# Viscous gas leak through a long capillary

Nitrogen at 7 bar stands behind a face seal. A scratch 5 µm across joins it to the surrounding air. The scratch is modelled as a straight round capillary of radius $a$, half that width, and length $L$. The leak rate to be derived is

$$Q=\frac{\pi a^4\,(p_1^2-p_2^2)}{16\,\eta L}.$$

Two routes lead to it. The first balances forces on the gas. The second balances free energy against viscous dissipation. At each **Predict**, cover the lines below it and write down an answer before reading on.

## Conventions and shared premises

- Pressures are absolute. The inlet pressure is $p_1$, the outlet pressure is $p_2$, and $p_1>p_2$.
- The coordinate $x$ runs from the inlet, $x=0$, to the outlet, $x=L$. The distance from the axis is $r$. The axial velocity $u$ is positive towards the outlet.
- The pressure gradient is written as the positive quantity $g=-dp/dx$.
- $\dot V$ is the volume of gas crossing a section per unit time, measured at the local pressure. The throughput is $Q=p\dot V$, with unit Pa m³/s.
- The gas is ideal, pure and at the uniform temperature $T$ of the wall. Its viscosity $\eta$ is constant.
- The flow is steady and laminar, and the gas at the wall is at rest: $u(a)=0$.
- The capillary is slender. Pressure is uniform over each section, and viscous effects of axial velocity gradients are dropped beside those of radial ones.
- Inertia is dropped. End effects are dropped too, so $p_1$ and $p_2$ apply at the two ends of the capillary.

**Predict.** The gas expands on its way out. Which is the same at every section: $\dot V$ or $p\dot V$?

**Check.** In steady flow the amount of gas crossing each section per unit time is the same. For an ideal gas this molar flow is

$$\dot n=\frac{p\dot V}{RT}=\frac{Q}{RT}.$$

Since $T$ is uniform, $Q$ is independent of $x$. The volume flow $\dot V=Q/p$ grows as the pressure falls.

## Route 1: balance of forces

### Step 1. The velocity profile

Take a coaxial cylinder of gas with radius $r<a$ and length $dx$. The pressure on its upstream face exceeds that on its downstream face by $g\,dx$, so the net pressure force towards the outlet is $\pi r^2 g\,dx$. The gas outside the cylinder exerts the shear force $2\pi r\,dx\,\eta\,du/dr$ on its curved surface. This force is negative when the velocity decreases outwards.

**Predict.** With inertia dropped, the two forces add to zero. How does $du/dr$ depend on $r$?

**Check.** The balance reads

$$\pi r^2 g+2\pi r\,\eta\frac{du}{dr}=0
\quad\Longrightarrow\quad
\frac{du}{dr}=-\frac{g\,r}{2\eta}.$$

The slope is proportional to $r$. Integrating from $r$ to the wall, where $u(a)=0$, gives the parabola

$$u(r)=\frac{g}{4\eta}\,(a^2-r^2).$$

### Step 2. The local volume flow

A ring of radius $r$ and width $dr$ has area $2\pi r\,dr$. Adding the rings gives

$$\dot V=\int_0^a u\,2\pi r\,dr
=\frac{\pi g}{2\eta}\int_0^a (a^2r-r^3)\,dr
=\frac{\pi g}{2\eta}\left(\frac{a^4}{2}-\frac{a^4}{4}\right)
=\frac{\pi a^4 g}{8\eta}.$$

This relation is local: both $\dot V$ and $g$ belong to the section at $x$.

**Predict.** Can $g$ be replaced here by $(p_1-p_2)/L$?

**Check.** That replacement would make $g$, and with it $\dot V$, the same at all sections. But $\dot V=Q/p$ rises towards the outlet. The gradient therefore has to rise as well, and the quantity to hold constant is $Q$.

### Step 3. From the section to the whole capillary

Multiply the local relation by $p$ and restore $g=-dp/dx$:

$$Q=-\frac{\pi a^4}{8\eta}\,p\,\frac{dp}{dx}.$$

**Predict.** Separate the variables. What power of pressure appears after integration, and what happens to the factor 8?

**Check.** Integrate over the length:

$$Q\int_0^L dx=\frac{\pi a^4}{8\eta}\int_{p_2}^{p_1}p\,dp
=\frac{\pi a^4}{8\eta}\,\frac{p_1^2-p_2^2}{2}.$$

The integral of $p$ supplies the square and a further factor 2 in the denominator. Division by $L$ gives

$$\boxed{Q=\frac{\pi a^4\,(p_1^2-p_2^2)}{16\,\eta L}}$$

### Step 4. Consistency of the parallel flow

The force balance treated the flow as purely axial although the gas expands. Insert $g=8\eta Q/(\pi a^4p)$ into the parabola and multiply by $p$:

$$p\,u=\frac{2Q}{\pi a^2}\left(1-\frac{r^2}{a^2}\right).$$

The right side has no $x$ in it. Density is proportional to $p$ at fixed $T$, so the mass flux along each line of constant $r$ is independent of $x$. Mass is conserved on each such line without any radial velocity.

## Route 2: free energy and least dissipation

This route starts again from the shared premises. It uses neither the force balance nor the parabola of Route 1.

### Step 1. The free energy lost in a slice

Consider the gas between $x$ and $x+dx$. Let $h$, $s$ and $\mu=h-Ts$ be its molar enthalpy, entropy and Gibbs energy. Heat enters from the wall at the rate $\delta\dot q$, and entropy is produced at the rate $\delta\dot\sigma$. With kinetic energy dropped, the first and second laws for the slice are

$$\dot n\,dh=\delta\dot q,\qquad
\dot n\,ds=\frac{\delta\dot q}{T}+\delta\dot\sigma.$$

**Predict.** Eliminate the heat. Which property of the gas pays for the entropy production?

**Check.** Multiply the second equation by $T$ and subtract the first:

$$T\,\delta\dot\sigma=\dot n\,(T\,ds-dh)=-\dot n\,d\mu.$$

The Gibbs energy pays. For an ideal gas at constant temperature $d\mu=RT\,dp/p$. With $\dot nRT=Q$ this becomes

$$T\,\delta\dot\sigma=-Q\,\frac{dp}{p}.$$

The temperature is uniform and the gas is pure, so neither heat conduction nor diffusion produces entropy. Viscous shear remains. If $D$ denotes the viscous dissipation per unit length, then $T\,\delta\dot\sigma=D\,dx$ and

$$D=-\frac{Q}{p}\frac{dp}{dx}.$$

### Step 2. The least dissipation for a given flow

Shearing a gas dissipates $\eta\,(du/dr)^2$ per unit volume and time. Per unit length of capillary,

$$D=2\pi\eta\int_0^a r\left(\frac{du}{dr}\right)^2dr.$$

Helmholtz's least-dissipation theorem selects the profile. For inertia-free parallel flow in a straight duct, with constant viscosity, no slip and a prescribed volume flow, the actual profile has the smallest $D$. The theorem is applied to a slice that is long compared with $a$ but short enough for the density to be treated as constant within it.

The task is now to find the smallest $D$ at fixed $\dot V$. First write $\dot V$ in terms of the same slope $du/dr$. Integration by parts gives

$$\dot V=2\pi\int_0^a u\,r\,dr
=\Big[\pi r^2u\Big]_0^a-\pi\int_0^a r^2\frac{du}{dr}\,dr
=-\pi\int_0^a r^2\frac{du}{dr}\,dr.$$

The boundary term vanishes at the axis because $r=0$, and at the wall because $u(a)=0$.

**Predict.** Split $r^2\,du/dr$ into two factors so that the Cauchy–Schwarz inequality produces the integral in $D$. Which factors work?

**Check.** Use $r^{3/2}$ and $r^{1/2}\,du/dr$:

$$\left(\int_0^a r^2\frac{du}{dr}\,dr\right)^2
\le\int_0^a r^3\,dr\;\int_0^a r\left(\frac{du}{dr}\right)^2dr
=\frac{a^4}{4}\,\frac{D}{2\pi\eta}.$$

The left side equals $\dot V^2/\pi^2$. Hence

$$D\ge\frac{8\eta\,\dot V^2}{\pi a^4}.$$

Equality holds when the two factors are proportional, that is, when $du/dr$ is proportional to $r$. A profile with this slope can meet $u(a)=0$ and carry any prescribed $\dot V$, so the bound is reached. By the theorem, the actual dissipation is

$$D=\frac{8\eta\,\dot V^2}{\pi a^4}.$$

**Predict.** Suppose the gas moved with the flatter profile $u\propto 1-r^4/a^4$ at the same $\dot V$. Would it dissipate more or less?

**Check.** For $u=c\,(1-r^4/a^4)$ the two integrals give $\dot V=2\pi a^2c/3$ and $D=4\pi\eta c^2$. Eliminating $c$ gives $D=9\eta\dot V^2/(\pi a^4)$, which is 9/8 of the minimum. The steeper slope near the wall costs more than the flat core saves.

### Step 3. Equate loss and dissipation

Put $\dot V=Q/p$ into the minimum and set it equal to the free-energy loss per unit length:

$$-\frac{Q}{p}\frac{dp}{dx}=\frac{8\eta}{\pi a^4}\,\frac{Q^2}{p^2}.$$

**Predict.** Which function of pressure falls along the capillary with a constant slope?

**Check.** Since $p_1>p_2$, the pressure cannot be uniform, so $Q\ne0$ and one factor $Q$ cancels. Multiplication by $2p^2$ gives

$$-\frac{d(p^2)}{dx}=\frac{16\,\eta\,Q}{\pi a^4}.$$

The right side is constant, so $p^2$ falls linearly. Its total fall over the length $L$ is

$$p_1^2-p_2^2=\frac{16\,\eta\,Q\,L}{\pi a^4},$$

and solving for $Q$ gives

$$\boxed{Q=\frac{\pi a^4\,(p_1^2-p_2^2)}{16\,\eta L}}$$

### Step 4. The energy account of the whole leak

Integrating the free-energy loss from inlet to outlet gives the total dissipated power

$$P=\int_{p_2}^{p_1}Q\,\frac{dp}{p}=Q\ln\frac{p_1}{p_2}.$$

The same power must follow from adding up the dissipation along the capillary:

$$P=\frac{8\eta Q^2}{\pi a^4}\int_0^L\frac{dx}{p^2},\qquad
p^2=p_1^2-(p_1^2-p_2^2)\frac{x}{L}.$$

The integral equals $2L\ln(p_1/p_2)/(p_1^2-p_2^2)$. With the boxed $Q$, the prefactors combine to $Q\ln(p_1/p_2)$, and the account closes.

## The scratched seal in numbers

The model takes an assumed outlet pressure of 1 bar, an assumed capillary length of 5 mm, an assumed viscosity of 1.8 × 10⁻⁵ Pa s and an assumed temperature of 295 K. The composition of the outside air does not enter the formula; its pressure does. The results below belong to this model.

The throughput is 4.09 × 10⁻⁵ Pa m³/s. In one day the leak releases 35.3 cm³ of gas, measured at the outlet pressure and at $T$. The dissipated power is 7.96 × 10⁻⁵ W.

**Predict.** What is the pressure halfway along the capillary? The mean of the two end pressures is 4 bar. Is the answer above or below it?

**Check.** The square of the pressure falls linearly, so at $x=L/2$

$$p=\sqrt{\frac{p_1^2+p_2^2}{2}},$$

which is 5 bar. This lies above the mean of the end pressures. The second half of the capillary therefore takes the larger part of the pressure drop. It carries the same $Q$ at lower pressure, hence at larger volume flow, and needs a steeper gradient.

The plot below shows the pressure along the capillary for $p_1$ = 7 bar, $p_2$ = 1 bar and $L$ = 5 mm, together with the straight line that a constant gradient would give. The two agree only at the ends; in between, the gas pressure lies above the line, and it falls most steeply at the outlet.

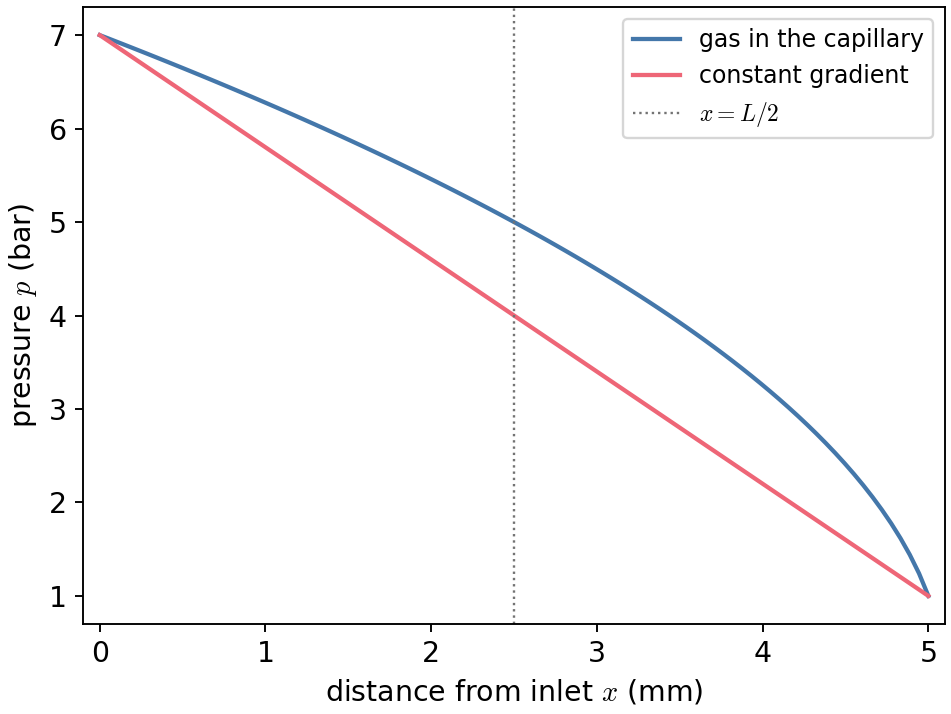

**Predict.** The supply pressure is doubled while the outlet pressure stays the same. Does the leak double?

**Check.** At fixed $a$, $L$, $\eta$ and $p_2$, the ratio of the leaks is

$$\frac{4p_1^2-p_2^2}{p_1^2-p_2^2},$$

which is 4.06 here. Factoring the difference of squares shows why:

$$Q=\frac{\pi a^4}{8\eta L}\;\frac{p_1+p_2}{2}\;(p_1-p_2).$$

A higher supply pressure increases both the driving difference and the mean pressure at which the gas is carried.

## What each route assumes

Both routes use the shared premises, but these enter at different places.

| Premise | Route 1 | Route 2 |
|---|---|---|
| No inertia | Forces on the gas cylinder add to zero | Kinetic energy is absent from the first law; the least-dissipation theorem applies |
| No slip | Fixes the constant in $u(r)$ | Removes the boundary term in $\dot V$ |
| Slender capillary | Axial viscous stresses are dropped | Dissipation by axial gradients is dropped; density is constant within a slice |
| Ideal gas at uniform $T$ | Makes $p\dot V$ constant | Makes $p\dot V$ constant and gives $d\mu=RT\,dp/p$ |
| Selection of the profile | Newton's law of viscosity in a force balance | Helmholtz's least-dissipation theorem |

Route 2 also needs the second law and the absence of other sources of entropy. Route 1 needs neither.

### Testing slenderness and inertia

Let $U=\dot V/(\pi a^2)$ be the mean velocity, $\rho$ the density and $m$ the molecular mass. Then $\rho/p=m/(k_BT)$.

**Slenderness.** Since $u\propto1/p$ at fixed $r$, the axial velocity gradient is $ug/p$. Compared with the radial scale $u/a$, its relative size is $ag/p$. From $pg=(p_1^2-p_2^2)/(2L)$ this is

$$\frac{ag}{p}=\frac{a\,(p_1^2-p_2^2)}{2Lp^2},$$

largest at the outlet, where it equals 0.0120.

**Momentum, for Route 1.** The parabola carries the momentum flux $\tfrac43\rho U^2$ per unit area. Because $\rho U$ is constant and $U\propto1/p$, this flux grows along $x$ at the rate $\tfrac43\rho U^2g/p$. Relative to the driving gradient $g$, the dropped term is $\tfrac43\rho U^2/p$.

**Kinetic energy, for Route 2.** The parabola carries the kinetic-energy flux $\rho U^3$ per unit area, which grows at the rate $2\rho U^3g/p$. The free-energy loss per unit volume is $Ug$. The ratio is $2\rho U^2/p$.

**Predict.** At which end are these two ratios largest?

**Check.** Both equal a number times $mU^2/(k_BT)$, and $U$ is largest where $p$ is lowest: at the outlet. There $U$ is 20.8 m/s. With a molecular mass of 28 amu the momentum ratio is 0.00661 and the kinetic-energy ratio is 0.00991. Both ratios and the slenderness ratio are below 1/50 in this model.

### Testing the no-slip premise

Let the gas slide along the wall with $u(a)=-\ell\,du/dr$ taken at $r=a$, where $\ell$ is a slip length. Assume $\ell=\kappa/p$ with constant $\kappa$.

**Predict.** The force balance still gives $du/dr=-gr/(2\eta)$. What does slip add to the velocity?

**Check.** It adds the uniform velocity $\ell ga/(2\eta)$, and hence the volume flow $\pi a^3\ell g/(2\eta)$. Therefore

$$\dot V=\frac{\pi a^4g}{8\eta}\left(1+\frac{4\ell}{a}\right).$$

Multiplying by $p$ and integrating over the length as before gives

$$Q_{\text{slip}}=\frac{\pi a^4}{8\eta L}\int_{p_2}^{p_1}\left(p+\frac{4\kappa}{a}\right)dp
=Q\left[1+\frac{8\kappa}{a\,(p_1+p_2)}\right].$$

For an assumed slip length of 0.07 µm at the outlet pressure, slip raises the leak by 2.80 percent. The added term is proportional to $p_1-p_2$. The pure difference of squares thus rests on the no-slip premise, which both routes share.